# Did heating remove the traps?

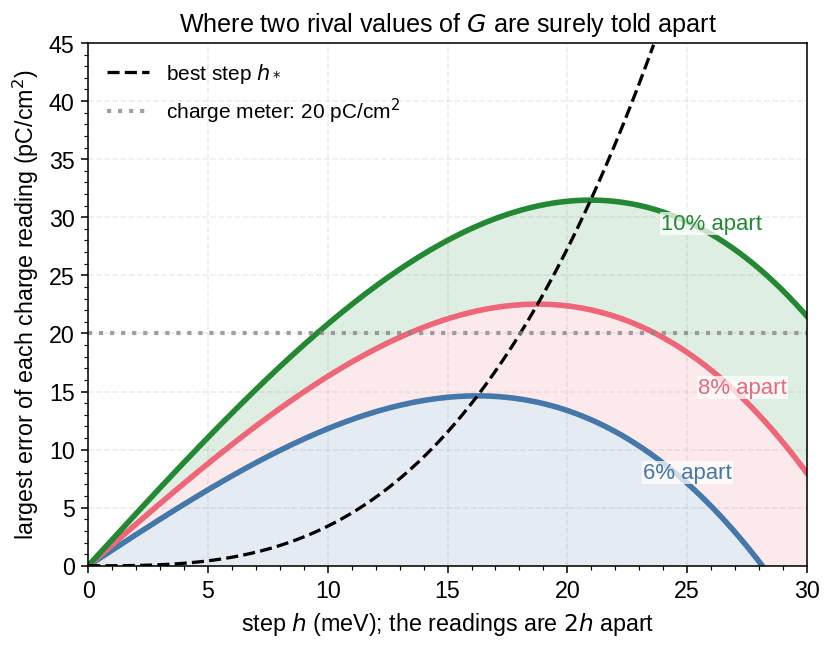

Suppose a transistor with a 10 nm amorphous oxide film works better after gentle heating. Perhaps heating removed some of the states that trap electrons. Perhaps it only improved the contacts.

The test is to measure $G$, the number of electrons the film gains, per volume, for each small rise in Fermi energy. If its value before heating is well known, the explanations make rival predictions: say, 8% lower, or unchanged.

Compare the two at the same depth below the conduction band, since a 7 meV slip could mimic the 8% drop. Equal conductance between inner probes, which bypass the contacts, marks equal depth, once corrected for any mobility change seen in a Hall measurement.

Measure the film's charge at two Fermi energies, a step $h$ either side of the chosen energy, and take the slope between them. Too close, and meter errors swamp the difference. Too far apart, and the slope misses the changing bend of the charge curve. Below a coloured curve, both errors together stay under half the gap between the rivals, so the result must fall on the correct side of the midpoint.

Our meter is good to the dotted line. Any step where the salmon curve runs above that line will settle an 8% dispute. The safest choice is where the dashed line crosses the dotted one: read the step there, and set the two readings twice that far apart.

What if heating removed fewer states? The curves' tops move left as well as down. Closer rivals need a shorter step, which leaves less charge difference to judge by. The tolerable error shrinks as the gap to the power 3/2. From the salmon top, near 22.5 pC/cm², the smallest gap our meter is sure to resolve is

$$8\%\times\left(\frac{20}{22.5}\right)^{2/3}\approx7.4\%.$$

For a 6% dispute, the blue top is the specification for a new meter.

These curves are calculated for a model film at room temperature, with a smooth tail of trap states and exactly matched energies. In a real film, surface traps also count towards $G$. A clear drop would therefore point to lost traps, but not say where they were.